\textbf{Student.} I have three rotational constants and I want a distance. Three numbers cannot fix all the coordinates of propene, so what can they fix?

\textbf{Lecturer.} One combination of them isolates the atoms lying off a mirror plane. The premises are these. The nuclei form a rigid set of point masses $m_i>0$, each carrying the mass of its neutral atom. The origin is the centre of mass. The axes $a,b,c$ are principal axes, which exist because the inertia tensor is a real symmetric matrix, and they are labelled so that $I_a\le I_b\le I_c$. Then
\begin{equation}
I_a=\sum_i m_i(b_i^2+c_i^2),\quad
I_b=\sum_i m_i(a_i^2+c_i^2),\quad
I_c=\sum_i m_i(a_i^2+b_i^2).
\label{eq:moments}
\end{equation}

\textbf{Student.} Each moment mixes two coordinates. How do you separate them?

\textbf{Lecturer.} Add the first two and subtract the third. The terms in $a_i^2$ cancel, the terms in $b_i^2$ cancel, and $c_i^2$ survives twice. Half of the result is the planar moment
\begin{equation}
P_c\equiv\frac{I_a+I_b-I_c}{2}=\sum_i m_i c_i^2 .
\label{eq:planar}
\end{equation}
Permuting the labels defines $P_a=\sum_i m_i a_i^2$ and $P_b=\sum_i m_i b_i^2$ in the same way.

\textbf{Student.} So far that is bookkeeping. Does it restrict anything?

\textbf{Lecturer.} Yes. The right side of (\ref{eq:planar}) is a sum of non-negative terms, so
\begin{equation}
P_c\ge 0\quad\Longrightarrow\quad I_c\le I_a+I_b .
\label{eq:triangle}
\end{equation}
The same argument for $P_a$ and $P_b$ gives the other two inequalities. The three principal moments therefore satisfy the triangle inequality.

\textbf{Student.} When does equality hold in (\ref{eq:triangle})?

\textbf{Lecturer.} A sum of non-negative terms vanishes if and only if each term vanishes. Since every $m_i$ is positive, equality means $c_i=0$ for every atom. Hence
\begin{equation}
I_c=I_a+I_b\quad\Longleftrightarrow\quad\text{all atoms lie in the plane } c=0 .
\label{eq:flat}
\end{equation}

\textbf{Student.} Propene has a methyl group, so (\ref{eq:flat}) is no use to me.

\textbf{Lecturer.} It is the starting point. Take a rigid frame of atoms in the plane $z=0$, and add pairs of atoms that are mirror images in that plane. Pair $k$ has two atoms of equal mass $m_k$ at $(x_k,y_k,\pm r_k/2)$, so $r_k$ is the distance between them.

\textbf{Student.} You have changed letters. Who says that $z$ is a principal axis, or that the centre of mass lies in your plane?

\textbf{Lecturer.} The symmetry does. Frame atoms have $z=0$, and the two members of a pair contribute with opposite signs, so
\begin{equation}
\sum_i m_i z_i=0,\qquad \sum_i m_i x_i z_i=0,\qquad \sum_i m_i y_i z_i=0 .
\label{eq:mirror}
\end{equation}
The first sum puts the centre of mass in the plane. The other two remain zero when $x$ and $y$ are measured from the centre of mass, because such a shift adds a multiple of the first sum. The normal is therefore a principal axis, and the other two principal axes can be chosen in the plane.

\textbf{Student.} But is it the $c$ axis? It might be $b$.

\textbf{Lecturer.} That needs a condition. From the definitions of the planar moments,
\begin{equation}
I_b-I_a=P_a-P_b,\qquad I_c-I_b=P_b-P_c ,
\label{eq:order}
\end{equation}
so $I_a\le I_b\le I_c$ is equivalent to $P_a\ge P_b\ge P_c$. The normal can be labelled $c$ when its planar moment does not exceed either in-plane one. Equivalently, the moment about the normal is the largest of the three. I take this as a premise now and check it in the illustration.

\textbf{Student.} Granted. What does a pair contribute?

\textbf{Lecturer.} Both atoms have $c^2=(r_k/2)^2$, and the frame contributes nothing. Therefore
\begin{equation}
P_c=\sum_k 2m_k\left(\frac{r_k}{2}\right)^2=\frac12\sum_k m_k r_k^2,
\qquad
I_a+I_b-I_c=2P_c=\sum_k m_k r_k^2 .
\label{eq:pairs}
\end{equation}
For a single pair of hydrogen atoms this becomes
\begin{equation}
I_a+I_b-I_c=m_{\mathrm H}\,r_{\mathrm{HH}}^2 .
\label{eq:onepair}
\end{equation}

\textbf{Student.} The pair has two atoms, yet one hydrogen mass appears. Have you lost a factor of two?

\textbf{Lecturer.} Count the factors in (\ref{eq:pairs}). There is a 2 for the two atoms, a $1/4$ from squaring the half-distance, and a 2 from $I_a+I_b-I_c=2P_c$. Their product is 1.

\textbf{Student.} Propene is CH$_2$=CH--CH$_3$. It has a CH$_2$ group and a CH$_3$ group, so should I count two pairs?

\textbf{Lecturer.} Count atoms off the plane, whatever the group is called. In the model of propene used here, the three carbons, the three hydrogens on the doubly bonded carbons and one methyl hydrogen lie in the mirror plane. The remaining two methyl hydrogens form the one pair. A CH$_2$ group contributes a term $m_{\mathrm H}r_{\mathrm{HH}}^2$ when its hydrogens are mirror images across the plane, and nothing when they lie in it.

\textbf{Student.} Can I predict $r_{\mathrm{HH}}$ from a bond length?

\textbf{Lecturer.} Let both C--H bonds of the pair have length $r$ and enclose the angle $\theta$. The law of cosines gives
\begin{equation}
r_{\mathrm{HH}}^2=2r^2(1-\cos\theta),
\qquad
r_{\mathrm{HH}}^2=\frac{8}{3}\,r^2\quad\text{for }\cos\theta=-\frac13 ,
\label{eq:chord}
\end{equation}
where the second form belongs to a tetrahedral angle.

\textbf{Student.} And the rotational constants I started from?

\textbf{Lecturer.} In frequency units, for non-zero moments, $A=h/(8\pi^2I_a)$, $B=h/(8\pi^2I_b)$ and $C=h/(8\pi^2I_c)$. Solving each for its moment and inserting the three in (\ref{eq:onepair}) gives
\begin{equation}
r_{\mathrm{HH}}=\left[\frac{h}{8\pi^2m_{\mathrm H}}
\left(\frac1A+\frac1B-\frac1C\right)\right]^{1/2}.
\label{eq:invert}
\end{equation}

\textbf{Student.} I will believe it when a whole molecule goes in and the pair comes out.

\textbf{Lecturer.} Then let us build the model with assumed geometry: a C=C length $p=$ 1.34~\AA, a C--C length $s=$ 1.50~\AA, and a common C--H length $r=$ 1.09~\AA. The masses are 1.007825~u for $^{1}$H and 12~u for $^{12}$C, where u is the atomic mass unit. We also assume equal angles between the three bonds at each doubly bonded carbon, and tetrahedral angles in the methyl group. Define the vectors
\begin{equation}
\begin{aligned}
\mathbf e_1&=(1,0,0), &
\mathbf e_2&=\left(-\tfrac12,\tfrac{\sqrt3}{2},0\right), &
\mathbf e_3&=\left(-\tfrac12,-\tfrac{\sqrt3}{2},0\right),\\
\mathbf f&=\left(\tfrac{\sqrt3}{2},\tfrac12,0\right), &
\mathbf n&=(0,0,1). &&
\end{aligned}
\label{eq:vectors}
\end{equation}
With the central carbon at the temporary origin, the atoms sit at
\begin{equation}
\begin{aligned}
\text{carbons:}\quad & \mathbf 0,\quad p\,\mathbf e_1,\quad s\,\mathbf e_2,\\
\text{H on doubly bonded C:}\quad & r\,\mathbf e_3,\quad p\,\mathbf e_1-r\,\mathbf e_2,\quad p\,\mathbf e_1-r\,\mathbf e_3,\\
\text{methyl H in the plane:}\quad & s\,\mathbf e_2+r\left(\tfrac13\mathbf e_2+\tfrac{2\sqrt2}{3}\mathbf f\right),\\
\text{methyl pair:}\quad & s\,\mathbf e_2+r\left(\tfrac13\mathbf e_2-\tfrac{\sqrt2}{3}\mathbf f\pm\sqrt{\tfrac23}\,\mathbf n\right).
\end{aligned}
\label{eq:positions}
\end{equation}

\textbf{Student.} That origin is not the centre of mass.

\textbf{Lecturer.} So we shift it. The centre of mass is at $x=$ 0.1787~\AA, $y=$ 0.4641~\AA, $z=0$. About it, the tensor elements $I_{xx}=\sum_i m_i(y_i^2+z_i^2)$, $I_{yy}=\sum_i m_i(x_i^2+z_i^2)$ and $I_{xy}=-\sum_i m_ix_iy_i$ are 23.755, 39.834 and 18.514~u\,\AA$^2$. By (\ref{eq:mirror}) the normal decouples, and the in-plane block has the eigenvalues
\begin{equation}
I_\pm=\frac{I_{xx}+I_{yy}}{2}\pm
\sqrt{\left(\frac{I_{xx}-I_{yy}}{2}\right)^2+I_{xy}^2}.
\label{eq:block}
\end{equation}
They are $I_-=$ 11.610~u\,\AA$^2$ and $I_+=$ 51.979~u\,\AA$^2$. The moment about the normal is $I_{zz}=$ 60.396~u\,\AA$^2$.

\textbf{Student.} The last one is the largest, so the normal is $c$ and your premise holds here.

\textbf{Lecturer.} Thus $I_a=I_-$, $I_b=I_+$ and $I_c=I_{zz}$. The corresponding constants are $A=$ 43.5306~GHz, $B=$ 9.7227~GHz and $C=$ 8.3678~GHz. Now compare the two sides of (\ref{eq:onepair}).

\textbf{Student.} From the moments, $I_a+I_b-I_c=$ 3.193~u\,\AA$^2$. From (\ref{eq:chord}), $r_{\mathrm{HH}}=$ 1.780~\AA, so $m_{\mathrm H}r_{\mathrm{HH}}^2=$ 3.193~u\,\AA$^2$. They agree. But would a different C=C length have spoiled it?

\textbf{Lecturer.} No, as long as the mirror plane remains and its normal is still $c$. The length $p$ changes in-plane coordinates, and these cancelled in (\ref{eq:planar}). Going the other way, the three constants inserted in (\ref{eq:invert}) return $r_{\mathrm{HH}}=$ 1.780~\AA. For this rigid model, the three rotational constants fix the distance between the two hydrogens off the plane.

The combination $I_a+I_b-I_c$ stays level at 3.193~u\,\AA$^2$, while $I_b$ and $I_c$ rise as the C=C bond is lengthened. The figure plots the three moments and this combination against $p$, with $s=$ 1.50~\AA, $r=$ 1.09~\AA\ and all bond angles held fixed.

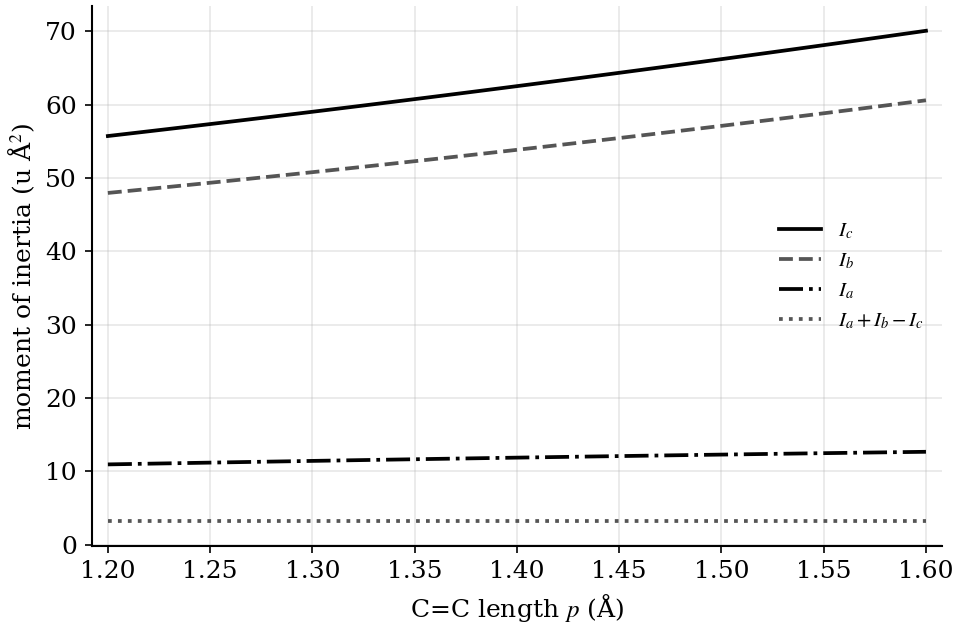

